\section*{Birth-and-spread etch rate of a step-free Si(111) terrace}

\subsection*{Premises and conventions}

I model a flat, step-free Si(111) terrace on top of a mesa in dilute NaOH. The crystal is a stack of layers of height $h$ parallel to the surface. I measure depth downwards, count the etch rate $R$ as positive when material is lost, and take temperature and composition of the solution as fixed during each run. The premises are these.

\begin{enumerate}
\item A layer loses material in two ways: a pit opens at a point of its exposed surface, or the edge of an open pit moves outwards. The rim of the mesa sends no steps onto the terrace, and its outline stays fixed.
\item Pits open at random with rate $I$ per area of exposed surface and per time. This rate is the same at every exposed point and doesn't depend on what happened before.
\item A pit starts with zero radius and grows as a disc whose edge moves at the constant speed $v$. Where pits of one layer meet, the removed region is the union of their discs.
\end{enumerate}

Until I reach the section on the mesa, the terrace is an unbounded plane. I first follow a single layer whose whole surface is exposed at $t=0$, and ask how long a chosen point of it survives.

\subsection*{Openings that would fall on removed ground}

Pits of this layer can't open where the layer is already gone, so the real openings are confined to a shrinking region. To get rid of this complication I add fictitious openings on the removed part, with the same rate $I$. Real and fictitious openings together then have the constant rate $I$ everywhere, whatever the past, and so form a Poisson process in the plane and in time.

I have to show that the fictitious pits remove nothing extra. Let one open at the point $\mathbf y$ at time $s$. Since $\mathbf y$ is already removed, it lies in the disc of a real pit that opened at some $\mathbf c$ at an earlier time $s_0$:
\begin{equation}
|\mathbf y-\mathbf c|\le v(s-s_0).
\end{equation}
A point $\mathbf x$ inside the fictitious disc at a later time $t$ obeys $|\mathbf x-\mathbf y|\le v(t-s)$. The triangle inequality gives
\begin{equation}
|\mathbf x-\mathbf c|\le |\mathbf x-\mathbf y|+|\mathbf y-\mathbf c|
\le v(t-s)+v(s-s_0)=v(t-s_0).
\label{eq:triangle}
\end{equation}
So $\mathbf x$ already lies in the real disc. The fictitious disc stays inside the real one at all later times, and the removed region is unchanged.

\subsection*{Survival of a point}

The point $\mathbf x$ is still present at time $t$ if no opening has had time to reach it. An opening at time $s$ reaches it by time $t$ if it lies within the distance $v(t-s)$. The dangerous openings therefore fill a cone in space and time, whose cross-section at time $s$ has the area $\pi v^2(t-s)^2$. The mean number of openings in this cone is
\begin{equation}
m(t)=I\int_0^t \pi v^2(t-s)^2\,ds=\frac{\pi I v^2}{3}\,t^3 .
\end{equation}
For a Poisson process the probability of finding none is $e^{-m}$. With the abbreviation
\begin{equation}
\kappa=\frac{\pi I v^2}{3}
\end{equation}
the survival probability is
\begin{equation}
S(t)=e^{-\kappa t^3}.
\label{eq:survival}
\end{equation}
The process is the same at every point of the plane, so $S(t)$ is also the mean fraction of the layer that remains. The unit of $\kappa$ is an inverse time cubed, as the exponent requires: $I$ contributes an inverse area and an inverse time, and $v^2$ an area divided by a time squared.

\subsection*{Mean removal time and the rate}

The removal time of the point has the probability density $-dS/dt$. Its mean is
\begin{equation}
\tau=\int_0^\infty t\left(-\frac{dS}{dt}\right)dt
=\Bigl[-tS\Bigr]_0^\infty+\int_0^\infty S\,dt
=\int_0^\infty e^{-\kappa t^3}\,dt .
\end{equation}
The boundary term vanishes at the lower limit because of the factor $t$, and at the upper limit because the exponential falls faster than any power of $t$. I substitute $u=\kappa t^3$, so that
\begin{equation}
t=\kappa^{-1/3}u^{1/3},\qquad dt=\tfrac13\kappa^{-1/3}u^{-2/3}\,du ,
\end{equation}
and obtain
\begin{equation}
\tau=\frac{\kappa^{-1/3}}{3}\int_0^\infty u^{1/3-1}e^{-u}\,du
=\frac{\Gamma(1/3)}{3}\,\kappa^{-1/3}
=\Gamma(4/3)\,\kappa^{-1/3}.
\end{equation}
The last step is the recurrence $\Gamma(z+1)=z\Gamma(z)$ at $z=1/3$.

The single-layer estimate assigns the time $\tau$ to each layer in turn, as if every layer started with its whole surface exposed. One height $h$ is lost per time $\tau$:
\begin{equation}
\boxed{R=\frac{h}{\tau}=\frac{h}{\Gamma(4/3)}\left(\frac{\pi I v^2}{3}\right)^{1/3}}
\label{eq:rate}
\end{equation}
In the form $R=c_1h(Iv^2)^{1/3}$ the prefactor is
\begin{equation}
c_1=\frac{(\pi/3)^{1/3}}{\Gamma(4/3)},
\end{equation}
which is 1.137.

\subsection*{Pits and edges per layer}

The same survival probability tells me how many real pits a layer receives. At time $t$ they open at the mean rate $IS(t)$ per area of the plane, since the fraction $S(t)$ is still present. Over the life of the layer their number per area is
\begin{equation}
n=I\int_0^\infty S\,dt=I\tau
=\Gamma(4/3)\left(\frac{3}{\pi}\right)^{1/3}\left(\frac{I}{v}\right)^{2/3}.
\label{eq:density}
\end{equation}
The rate contains the product $Iv^2$, while the pit density contains the quotient $I/v$. A measured pair $R$ and $n$ thus fixes both kinetic parameters of the model once $h$ is known. From $I=n/\tau$ and $\tau=h/R$ I get
\begin{equation}
I=\frac{nR}{h},
\end{equation}
and equation (\ref{eq:rate}) then gives
\begin{equation}
v=\left[\frac{3\,\Gamma(4/3)^3}{\pi I}\right]^{1/2}\left(\frac{R}{h}\right)^{3/2}.
\end{equation}

I can also read the rate as the motion of edges. A new pit has zero area, so the remaining fraction falls through the moving edges alone. If $\lambda(t)$ is the mean length of moving edge per area of the plane, then $-dS/dt=v\lambda$, and equation (\ref{eq:survival}) gives
\begin{equation}
\lambda(t)=\pi I v\,t^2e^{-\kappa t^3}.
\end{equation}
Integrated over the life of the layer, $v\lambda$ gives $S(0)-S(\infty)=1$. Dividing the integral of $\lambda$ by $\tau$ defines a mean edge density $\bar\lambda=1/(v\tau)$, with which the estimate becomes $R=hv\bar\lambda$. This is the rate at which edges of height $h$ and density $\bar\lambda$ remove material when they move at speed $v$.

\subsection*{What the estimate means for many layers}

In a stack, a lower layer is exposed at different times at different places, and pits open in it before the upper layer is gone. I now let this happen, with the same $I$ and $v$ in every layer. Let $N(\mathbf x,t)$ be the number of layers removed at $\mathbf x$ by time $t$, starting from a flat surface at $t=0$. Each opening raises $N$ by one at its own place.

An edge of a lower layer could be blocked if it caught up with the edge above it. It doesn't. A pit in the lower layer opens at a point where the upper layer is already removed, hence inside an upper disc, and equation (\ref{eq:triangle}) keeps it inside that disc. Depth therefore spreads freely: if $N\ge m$ at $(\mathbf y,s)$, then $N\ge m$ at every $(\mathbf x,t)$ with $t\ge s$ and $|\mathbf x-\mathbf y|\le v(t-s)$.

From this I construct a lower bound. I start at $(\mathbf x,t)$ and look back in time through the cone of openings that can reach it. Let the latest of them lie at $(\mathbf y_1,t-U_1)$. The chance that $U_1$ exceeds $u$ is the chance of an empty cone of duration $u$, which is
\begin{equation}
P(U_1>u)=e^{-\kappa u^3}.
\end{equation}
I repeat the search from $(\mathbf y_1,t-U_1)$ and find a second interval $U_2$, and so on. Each search uses openings earlier than those examined before. The Poisson process is independent in separate time intervals, so the $U_j$ are independent and share one distribution, with mean $\tau$.

Let $K(t)$ be the number of openings found before the search passes $t=0$. Read forwards, the oldest of them makes $N\ge1$ at its place. The next one lies within reach of the first, so $N\ge1$ there already, and its opening makes $N\ge2$. Continuing to the last one, I find $N(\mathbf x,t)\ge K(t)$. The elementary renewal theorem, which applies to independent intervals of one distribution with finite mean, states that $\langle K\rangle/t\to1/\tau$ at long times. Taking the long-time rate $R_\infty=h\lim\langle N\rangle/t$ to exist, I conclude
\begin{equation}
R_\infty\ \ge\ \frac{h}{\tau}=R .
\end{equation}
The single-layer estimate is a lower bound on the long-time rate of the many-layer model.

The dependence on $I$ and $v$ carries over as well. I measure time and length in the units
\begin{equation}
t_*=(Iv^2)^{-1/3},\qquad \ell_*=(v/I)^{1/3}.
\end{equation}
In these units the opening rate is $I\ell_*^2t_*=1$ and the edge speed is $vt_*/\ell_*=1$. No parameter is left, so the number of layers removed per $t_*$ is a pure number $C$, and
\begin{equation}
R_\infty=C\,h\,(Iv^2)^{1/3},\qquad C\ge c_1 .
\label{eq:scaling}
\end{equation}

\subsection*{Pits that are not round}

Let each pit be a convex figure that grows without changing its form, so that at age $t$ it is a fixed figure $\mathcal K$ enlarged by the factor $vt$. The figure contains the point of opening, and its area at age $t$ is $\beta v^2t^2$. An opening at time $s$ reaches $\mathbf x$ by time $t$ if it lies in the figure $\mathbf x-v(t-s)\mathcal K$. This is an inverted copy with the same area $\beta v^2(t-s)^2$.

Equation (\ref{eq:triangle}) has a counterpart. For a convex figure, the sum of a point of $a\mathcal K$ and a point of $b\mathcal K$ lies in $(a+b)\mathcal K$, for positive $a$ and $b$. A pit that opens inside another one therefore stays inside it. Each step of the derivation goes through with $\beta$ in place of $\pi$:
\begin{equation}
R_\beta=\frac{h}{\Gamma(4/3)}\left(\frac{\beta I v^2}{3}\right)^{1/3}.
\end{equation}
For an equilateral triangle that opens at its centre and whose sides move outwards at speed $v$, the inscribed circle has radius $vt$. Each side has length $2\sqrt3\,vt$, and three triangles of height $vt$ on these sides make up the area $3\sqrt3\,v^2t^2$. With $\beta=3\sqrt3$ the rate exceeds that of round pits by the factor $(3\sqrt3/\pi)^{1/3}$, which is 1.18. The form of the pit enters through a cube root and leaves the powers of $I$ and $v$ unchanged.

\subsection*{Apparent activation energy}

I let both kinetic parameters follow Arrhenius laws with constant prefactors,
\begin{equation}
I=I_0e^{-E_{\mathrm n}/k_{\mathrm B}T},\qquad
v=v_0e^{-E_{\mathrm s}/k_{\mathrm B}T},
\end{equation}
where $E_{\mathrm n}$ belongs to the opening of pits and $E_{\mathrm s}$ to the motion of steps. The height $h$ is taken as independent of temperature. The apparent activation energy is defined by the slope of an Arrhenius plot,
\begin{equation}
E_{\mathrm a}=-\frac{d\ln R}{d(1/k_{\mathrm B}T)} .
\end{equation}
The logarithm of equation (\ref{eq:rate}) is
\begin{equation}
\ln R=\text{const}+\tfrac13\ln I+\tfrac23\ln v ,
\end{equation}
and its derivative gives
\begin{equation}
\boxed{E_{\mathrm a}=\frac{E_{\mathrm n}+2E_{\mathrm s}}{3}}
\label{eq:energy}
\end{equation}
The weights are the exponents of $I$ and $v$ in the rate. Because equation (\ref{eq:scaling}) has the same exponents and a constant $C$, the many-layer rate $R_\infty$ has the same apparent activation energy.

The pit density has a different slope. From equation (\ref{eq:density}) it is $\tfrac23(E_{\mathrm n}-E_{\mathrm s})$. The slopes of $R$ and $n$ together determine both energies: writing $E_{\mathrm d}$ for the slope of $n$, I solve the two linear relations and find
\begin{equation}
E_{\mathrm s}=E_{\mathrm a}-\tfrac12E_{\mathrm d},\qquad
E_{\mathrm n}=E_{\mathrm a}+E_{\mathrm d}.
\end{equation}

\subsection*{How large the mesa has to be}

On a mesa, openings beyond the rim are missing. I take a convex outline, so that the straight path from any opening to any other point stays on the terrace, and consider a point at distance $D$ from the nearest part of the rim. Up to the time $D/v$ the cone of dangerous openings fits on the mesa, and the survival probability is that of the unbounded plane. At that time the exponent has reached
\begin{equation}
\chi=\kappa\left(\frac{D}{v}\right)^3=\frac{\pi I D^3}{3v}.
\end{equation}
Later, the area from which an opening can reach the point is at least that of the disc of radius $D$. The survival probability $S_D$ on the mesa therefore obeys
\begin{equation}
S_D(t)\le e^{-\chi}\,e^{-\pi I D^2(t-D/v)},\qquad t\ge D/v .
\end{equation}
Let $\tau_D$ be the mean removal time of this point. Missing openings can't shorten it, so $\tau_D\ge\tau$. The two times share the integral up to $D/v$, and their difference is at most the remaining integral of $S_D$:
\begin{equation}
0\le\tau_D-\tau\le\frac{e^{-\chi}}{\pi I D^2}.
\end{equation}
Here $\pi I D^2=3\kappa(D/v)^2$. Division by $\tau=\Gamma(4/3)\kappa^{-1/3}$ gives
\begin{equation}
0\le\frac{\tau_D}{\tau}-1\le\varepsilon,\qquad
\varepsilon=\frac{e^{-\chi}}{3\,\Gamma(4/3)\,\chi^{2/3}} .
\label{eq:mesa}
\end{equation}
The single-layer rate at this point, $h/\tau_D$, lies between $R/(1+\varepsilon)$ and $R$. The bound depends on $D$ through $\chi$ alone and falls as $\chi$ grows.

\subsection*{Numerical illustration}

I take a square mesa of side 2 $\mu$m and evaluate the rate at its centre, where $D$ is half the side. The kinetic parameters and the layer height are assumed, so the results are those of the model. At 330 K I assume $I$ = 0.02 $\mu$m$^{-2}$\,s$^{-1}$ and $v$ = 5 nm/s. The assumed layer height is 0.3 nm, and the assumed energies are $E_{\mathrm n}$ = 0.9 eV and $E_{\mathrm s}$ = 0.6 eV.

The mean removal time of one layer is
\begin{equation}
\tau=\Gamma(4/3)\left(\frac{3}{\pi I v^2}\right)^{1/3},
\end{equation}
which is 111 s. Equation (\ref{eq:rate}) gives an etch rate of 0.162 nm per minute.

For the mesa, $\chi$ is 4.19, and equation (\ref{eq:mesa}) gives $\varepsilon$ = 0.218 percent. The rim thus lowers the single-layer rate at the centre by less than one percent. In the unbounded plane, each layer receives 2.22 pits per $\mu$m$^2$ by equation (\ref{eq:density}).

Equation (\ref{eq:energy}) gives an apparent activation energy of 0.700 eV. To use it, I raise the temperature to 340 K. The Arrhenius laws turn $I$ into 0.0507 $\mu$m$^{-2}$\,s$^{-1}$ and $v$ into 9.30 nm/s. Inserted in equation (\ref{eq:rate}), they give 0.335 nm per minute, larger than before by the factor 2.06. The same factor follows from the apparent energy alone,
\begin{equation}
\frac{R(T_2)}{R(T_1)}=\exp\left[\frac{E_{\mathrm a}}{k_{\mathrm B}}\left(\frac1{T_1}-\frac1{T_2}\right)\right],
\end{equation}
with $T_1$ the lower and $T_2$ the higher temperature. Since $E_{\mathrm n}>E_{\mathrm s}$ here, $I/v$ and with it $\chi$ rise on heating, and the bound $\varepsilon$ falls to 0.0386 percent.

The bound $\varepsilon$ at the centre of a square mesa is plotted on a logarithmic scale against the side of the mesa, at 330 K and 340 K, with $I$ and $v$ held at the values found above for each temperature. It falls ever more steeply as the mesa grows, and both curves are below one percent at the side of 2 $\mu$m chosen here. At the higher temperature a smaller mesa is enough for the same bound.

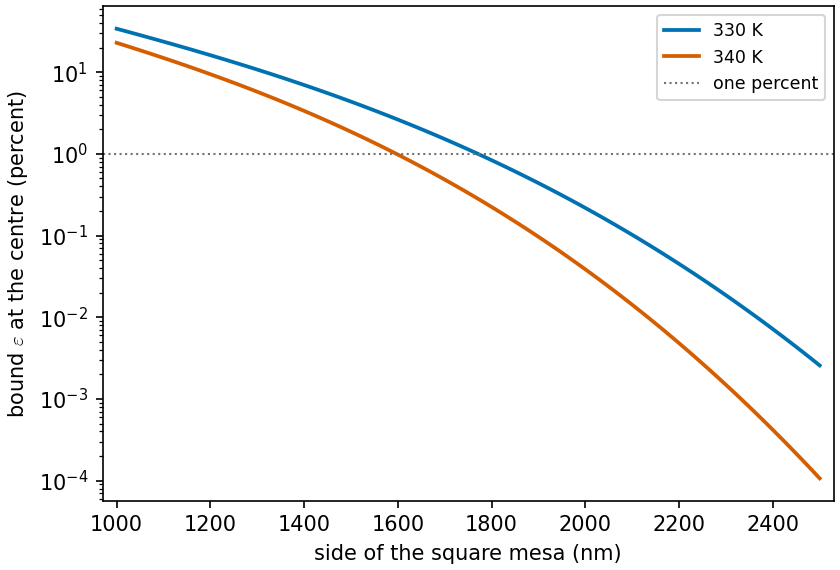

